A staggered field along the easy axis of an antiferromagnet pushes a wall between opposite domains with a force proportional to the field. The wall contracts as it speeds up. Its speed stays below the spin-wave speed c, which it approaches with increasing field when exchange dominates and the damping is weak. Both results follow from the equations of motion of the two sublattices.

1. Premises and conventions

Units are SI, with fields in tesla. The unit vectors x̂, ŷ, ẑ are right-handed, and ẑ is the easy axis. A subscript t, x, τ or ξ denotes a partial derivative.

P1. The film has two equivalent sublattices. Each has a magnetization of fixed magnitude M_s (moment per unit volume of the film), directed along the unit vector m₁ or m₂. These vectors are continuous fields that depend on x and t alone. The film is uniform, unbounded along x and free of thermal noise.

P2. The current acts through a Néel spin-orbit field, equal to +B_N ẑ on sublattice 1 and −B_N ẑ on sublattice 2. It is uniform and constant, with B_N > 0.

P3. The whole energy density is

w = M_s B_E m₁·m₂ + Σᵢ [(A/2)(∂mᵢ/∂x)² − (K/2)(mᵢ·ẑ)²] − M_s B_N (m₁ − m₂)·ẑ.   (1)

The exchange field B_E, the stiffness A and the anisotropy constant K are positive. Define the anisotropy field B_A = K/M_s and the length Δ₀ = √(A/K).

P4. Each sublattice obeys the Landau–Lifshitz–Gilbert equation, with gyromagnetic ratio γ > 0 and damping α > 0:

∂mᵢ/∂t = −γ mᵢ × Bᵢ + α mᵢ × ∂mᵢ/∂t.   (2)

Here Bᵢ = −(1/M_s) δE/δmᵢ and E = ∫ w dx.

P5. The exchange field dominates, B_E ≫ B_A, in the sense of the limit defined in section 3.

P6. The drive is weak: B_N < B_A.

P7. The wall moves rigidly at a constant velocity v. Across it m₁ − m₂ turns monotonically, in one plane, from +ẑ at x → −∞ to −ẑ at x → +∞. Its derivatives vanish at both ends.

2. Equations for the Néel vector and the net moment

For any vector field a, define the linear operator

Da = Δ₀² a_xx + (a·ẑ) ẑ.

Vary (1), integrating the gradient term by parts, and use A/M_s = B_A Δ₀²:

B₁ = −B_E m₂ + B_A Dm₁ + B_N ẑ,
B₂ = −B_E m₁ + B_A Dm₂ − B_N ẑ.   (3)

Introduce the Néel vector n = (m₁ − m₂)/2 and the net moment m = (m₁ + m₂)/2. Since m₁ and m₂ are unit vectors,

n·m = 0,   n² + m² = 1.   (4)

With m₁ = m + n and m₂ = m − n, the products that occur in (2) are

m₁ × m₂ = 2(n × m),
(m₁ × Dm₁ + m₂ × Dm₂)/2 = n × Dn + m × Dm,
(m₁ × Dm₁ − m₂ × Dm₂)/2 = m × Dn + n × Dm.

The last two also hold with ∂/∂t in place of D. Half the sum and half the difference of the two equations (2) are therefore

m_t = −γB_A (n × Dn + m × Dm) − γB_N n × ẑ + α (n × n_t + m × m_t),   (5)

n_t = 2γB_E n × m − γB_A (m × Dn + n × Dm) − γB_N m × ẑ + α (m × n_t + n × m_t).   (6)

The exchange torque cancels in (5). In (6) it makes n precess about the net moment.

3. The exchange limit

Define a small parameter, a frequency and a speed:

ε = √(B_A/(2B_E)),   ω₀ = γ √(2B_E B_A),   c = ω₀Δ₀ = γ √(2B_E A/M_s).   (7)

Then γB_A = εω₀ and 2γB_E = ω₀/ε. Scale the variables and parameters:

τ = ω₀t,   ξ = x/Δ₀,   m = εμ,   b = B_N/B_A,   η = α/ε.

In these variables Da = a_ξξ + (a·ẑ)ẑ, and speeds are measured in units of c. Divide (5) by εω₀ and (6) by ω₀:

μ_τ = −n × (Dn + bẑ − ηn_τ) − ε² μ × (Dμ − ημ_τ),   (8)

n_τ = n × μ − ε² [μ × (Dn + bẑ − ηn_τ) + n × (Dμ − ημ_τ)].   (9)

P5 means the limit ε → 0 at fixed b and η, with n, μ and their scaled derivatives finite. In this limit (4) gives n² = 1 and n·μ = 0, and (9) becomes n_τ = n × μ. Cross this with n and use n × (n × μ) = −μ:

μ = −n × n_τ.   (10)

The net moment is thus fixed by the motion of n. Its derivative is μ_τ = −n × n_ττ, because n_τ × n_τ = 0. Insert this in (8):

n × [n_ττ + ηn_τ − n_ξξ − (n·ẑ + b) ẑ] = 0.   (11)

Eliminating μ has produced a second time derivative, so the Néel vector has inertia. The derivatives n_ττ − n_ξξ form a wave operator with speed c.

4. Domains and spin waves

The uniform states n = ±ẑ solve (11). Put n = ±ẑ + ν, with ν small and perpendicular to ẑ. To first order in ν,

ν_ττ + ην_τ − ν_ξξ + (1 ± b) ν = 0.

For ν ∝ exp[i(kx − ωt)] this gives

ω² + iηω₀ω = ω₀² (1 ± b) + c²k².   (12)

Equation (12) is that of a damped oscillator, which decays when the right side is positive and has a growing solution when it is negative. The domain −ẑ is therefore stable at every k for b < 1 and unstable at small k for b > 1. P6 ensures that the wall separates two stable domains.

Without drive and damping, ω² = ω₀² + c²k². The group velocity c²k/ω is smaller than c in magnitude and tends to c as k → ∞. This is the sense in which c is the spin-wave speed.

5. The wall equation and the speed limit

The energy (1) is unchanged by a common rotation of m₁ and m₂ about ẑ, so the plane of P7 may be taken as the xz plane:

n = (sin θ, 0, cos θ),   e_θ = (cos θ, 0, −sin θ).

Then n_τ = θ_τ e_θ and n_ττ = θ_ττ e_θ − θ_τ² n, and likewise for ξ. Also ẑ = cos θ n − sin θ e_θ. The bracket in (11) has components along n and e_θ alone, and (11) requires the second to vanish:

θ_ττ + ηθ_τ − θ_ξξ + f(θ) = 0,   (13)

f = dU/dθ = sin θ (cos θ + b),   U = ½ sin²θ − b cos θ.

For 0 < b < 1, U has minima at θ = 0 and θ = π, where d²U/dθ² equals 1 + b and 1 − b. Their heights differ by U(π) − U(0) = 2b.

By P7, θ = Θ(ζ) with ζ = ξ − uτ and u = v/c. The profile rises from Θ(−∞) = 0 to Θ(+∞) = π. With a prime for d/dζ, (13) becomes

(1 − u²) Θ″ + ηu Θ′ = f(Θ).   (14)

Multiply by Θ′ and integrate from a point ζ₁ to +∞:

−½ (1 − u²) Θ′(ζ₁)² + ηu ∫ Θ′² dζ = U(π) − U(Θ(ζ₁)).   (15)

Two choices of ζ₁ bound the velocity.

(a) Let ζ₁ → −∞. The first term vanishes, and the integral runs over the whole line:

ηu ∫ Θ′² dζ = 2b.   (16)

Hence u > 0. The wall moves so as to enlarge the domain +ẑ, which the field favours.

(b) Take ζ₁ so that Θ(ζ₁) lies just below π. The right side of (15) is negative, because π is a minimum of U. The second term on the left is positive by (a). The first term must then be negative, which requires u² < 1.

Every wall that satisfies P1–P7 therefore has 0 < v < c.

6. Profile and velocity

Since u < 1, we may define

δ = √(1 − u²),   χ = ζ/δ,   κ = ηu/δ.

The change of variable removes the factor 1 − u² from (14):

d²Θ/dχ² + κ dΘ/dχ = sin Θ cos Θ + b sin Θ.   (17)

Try dΘ/dχ = sin Θ. Then d²Θ/dχ² = sin Θ cos Θ, which cancels the anisotropy term. What remains is κ sin Θ = b sin Θ, so (17) holds if

κ = b.   (18)

Separating variables gives ln tan(Θ/2) = χ, with the wall centre placed at χ = 0. In the original variables,

tan(θ/2) = exp[(x − vt)/Δ],   n·ẑ = −tanh[(x − vt)/Δ],   Δ = Δ₀δ.   (19)

This formula defines the width Δ. The width at rest is Δ₀.

No other monotonic wall exists. To prove it, take any solution of (17) with dΘ/dχ > 0 and regard p = dΘ/dχ as a function of Θ on 0 < Θ < π. Since d²Θ/dχ² = p dp/dΘ,

dp/dΘ = f/p − κ.

The solution just found, p₀ = sin Θ, obeys dp₀/dΘ = f/p₀ − b. The difference q = p − p₀ then satisfies

dq/dΘ + f q/(p p₀) = b − κ.

Introduce the positive integrating factor G = exp[∫ f/(p p₀) dΘ], with the integral taken from π/2 to Θ:

d(Gq)/dΘ = (b − κ) G.

Near Θ = 0 we have f > 0, and near Θ = π we have f < 0 because b < 1. So G decreases towards both ends of the interval and is bounded. By P7, q vanishes at both ends, and so does Gq. Integration from 0 to π gives (b − κ) ∫ G dΘ = 0, hence κ = b. Then Gq is constant, and the constant is zero. Thus p = p₀, and (19) is unique up to a shift along x.

It remains to solve (18), which reads u/δ = r with r = b/η. From the definitions in section 3,

r = γB_N/(αω₀) = v₀/c,   v₀ = γB_N Δ₀/α.   (20)

Multiplying u = rδ by c gives

v = γB_N Δ/α.   (21)

The mobility v/B_N is proportional to the width of the moving wall, which itself depends on v. Square u = rδ and use δ² = 1 − u². This gives u² = r²/(1 + r²) and δ² = 1/(1 + r²). With u > 0, the result is

v = v₀/√(1 + v₀²/c²),   (22)

Δ = Δ₀ √(1 − v²/c²) = Δ₀/√(1 + v₀²/c²).   (23)

Equation (23) is a Lorentz contraction with the spin-wave speed in the place of the speed of light.

The crossover between the two regimes of (22) lies at r = 1. Write r = B_N/B_c, with

B_c = αω₀/γ = α √(2B_E B_A).   (24)

For B_N ≪ B_c, expansion gives v ≈ v₀(1 − r²/2), so the speed starts out linear in the field. For B_N ≫ B_c it gives v ≈ c[1 − 1/(2r²)] and Δ ≈ αc/(γB_N). In this regime the width falls as 1/B_N, which offsets the factor B_N in (21).

P6 restricts r to r < 1/η, and hence v to v < c/√(1 + η²). A weak field can bring the wall close to c if η ≪ 1, that is, if α ≪ √(B_A/(2B_E)).

7. Energy and momentum

By (4), the exchange term of (1) equals 2M_s B_E m² plus a constant. By (7) and (10), 2M_s B_E m² = Kμ² = Kθ_τ². In the exchange limit, up to a constant,

w = K (θ_τ² + θ_ξ² + sin²θ) − 2M_s B_N cos θ.

Define the wall energy per unit area, σ, as the integral over x of the first term. For the profile (19), dζ = δ dΘ/sin Θ, so that

∫ Θ′² dζ = 2/δ,   ∫ sin²Θ dζ = 2δ.

With θ_τ = −uΘ′ and u² + δ² = 1,

σ = KΔ₀ [2(1 + u²)/δ + 2δ] = σ₀/√(1 − v²/c²),   σ₀ = 4√(AK).   (25)

Define the momentum per unit area as

Π = −2(K/ω₀) ∫ θ_τ θ_ξ dξ.

Its balance holds for any solution of (13), steady or not, that has the end values of P7. Multiply (13) by θ_ξ and rearrange:

∂(−θ_τ θ_ξ)/∂τ = ηθ_τ θ_ξ − ∂[½ θ_τ² + ½ θ_ξ² − U]/∂ξ.

Integrate over ξ. The last term contributes U(π) − U(0) = 2b. Restore the units with Kb = M_s B_N and ηω₀ = 2αγB_E:

dΠ/dt = 4M_s B_N − Π/t_p,   t_p = 1/(2αγB_E).   (26)

The driving pressure 4M_s B_N is the difference in energy density between the two domains. The momentum relaxes exponentially, with time constant t_p, to the value 4M_s B_N t_p = σ₀v₀/c².

For the steady wall, the definition of Π gives

Π = 2(K/ω₀)(2u/δ) = (σ₀/c²) v/√(1 − v²/c²).   (27)

Equations (25) and (27) are the energy and momentum of a relativistic particle with rest mass σ₀/c² per unit area. Equating (27) to σ₀v₀/c² reproduces (22). The steady momentum stays proportional to the field while the speed saturates.

8. Error of the exchange limit

By (10) and (19), the moving wall carries a net moment m = εr sin Θ ŷ, which grows with the drive. To find its effect at finite ε, return to (2) and try a constant canting angle ψ:

m₁ = (cos ψ sin Θ, sin ψ sin Θ, cos Θ),
m₂ = (−cos ψ sin Θ, sin ψ sin Θ, −cos Θ).

A rotation by π about ŷ exchanges m₁ with m₂ and, by (3), B₁ with B₂. It is therefore enough to solve the equation for m₁.

The exchange field on m₁ is −B_E m₂ = B_E m₁ − 2B_E sin ψ sin Θ ŷ, and its first part exerts no torque. Let e_Θ and e_ψ be the polar and azimuthal unit vectors at m₁. At constant ψ, the components of (2) along them are Θ_t = γB₁·e_ψ and αΘ_t = γB₁·e_Θ. Use ŷ·e_ψ = cos ψ, ŷ·e_Θ = sin ψ cos Θ and ẑ·e_Θ = −sin Θ:

Θ_t = −γB_E sin 2ψ sin Θ,

αΘ_t = γ [B_A Δ₀² Θ_xx − (B_A + 2B_E sin²ψ) sin Θ cos Θ − B_N sin Θ].

Insert the profile (19) with a speed v* and a width Δ*. Then Θ_t = −(v*/Δ*) sin Θ and Θ_xx = sin Θ cos Θ/Δ*². Matching the coefficients of sin Θ and of sin Θ cos Θ gives

v* = γB_N Δ*/α,   sin 2ψ = B_N/(αB_E) = 2εr,   Δ₀²/Δ*² = 1 + sin²ψ/ε².

This solution exists for B_N ≤ αB_E. Take the branch on which ψ → 0 as B_N → 0. Since sin ψ/ε = r/cos ψ,

v* = v₀/√(1 + v₀²/(c² cos²ψ)).   (28)

For ε → 0 at fixed r, ψ vanishes and (28) reduces to (22). At finite ε,

v*/v = Δ*/Δ = √[(1 + r²)/(1 + r²/cos²ψ)],

which lies between cos ψ and 1. The speed and the width of this wall thus lie below the values (22) and (23), by a fraction of those values smaller than 1 − cos ψ. Equations (22) and (23) apply under P1–P7, and for the moving wall P5 carries the condition B_N ≪ αB_E.

9. Numerical illustration

Take a model film with damping α = 0.001, driven by B_N = 30 mT. Its other parameters are assumed, and the results belong to this model:

M_s = 5 × 10⁵ A/m,
B_E = 500 T,
A = 2 × 10⁻¹¹ J/m,
K = 5 × 10⁴ J/m³,
γ = gμ_B/ħ with g = 2, where μ_B is the Bohr magneton.

The derived scales are

γ = 1.76 × 10¹¹ rad/(s T),
B_A = 100 mT,
Δ₀ = 20 nm,
ω₀/(2π) = 280 GHz,
c = 35.2 km/s,
ε = 0.0100 and η = 0.100,
B_c = 10 mT.

The drive has b = 0.300, which satisfies P6, and B_N/(αB_E) = 0.0600, so the solution of section 8 exists.

The ratio r = B_N/B_c is 3. A wall that kept its rest width would move at v₀ = 106 km/s, faster than the spin waves. Equations (22) and (23) give instead

v = 33.4 km/s = 0.949 c,
Δ = 6.32 nm = 0.316 Δ₀.

By (25), the wall energy rises from 4 mJ/m² at rest to 12.6 mJ/m². By (26), the momentum approaches its steady value with the time constant t_p = 5.69 ps.

The canting angle is ψ = 0.0300 rad. The finite-exchange speed (28) lies below (22) by 0.041 percent, within the bound of 0.045 percent set by 1 − cos ψ.

Doubling the field to 60 mT, still below B_A, raises the speed by 4.0 percent, to 0.986 c, while the width contracts by 48 percent, to 3.29 nm.

The speed follows the linear law v₀ in weak fields, bends away from it near B_c = 10 mT and levels off just below c, while the width turns from its rest value Δ₀ to a fall as 1/B_N. The curves show (22), (23) and v₀ on logarithmic axes for the model film with α = 0.001, at fields below B_A = 100 mT.

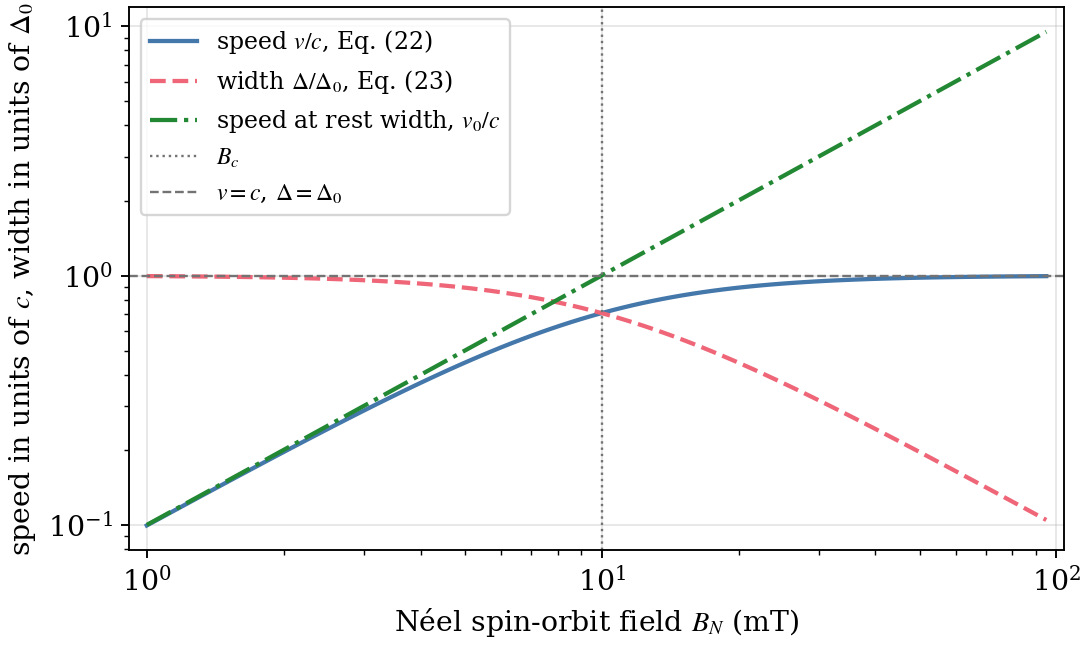

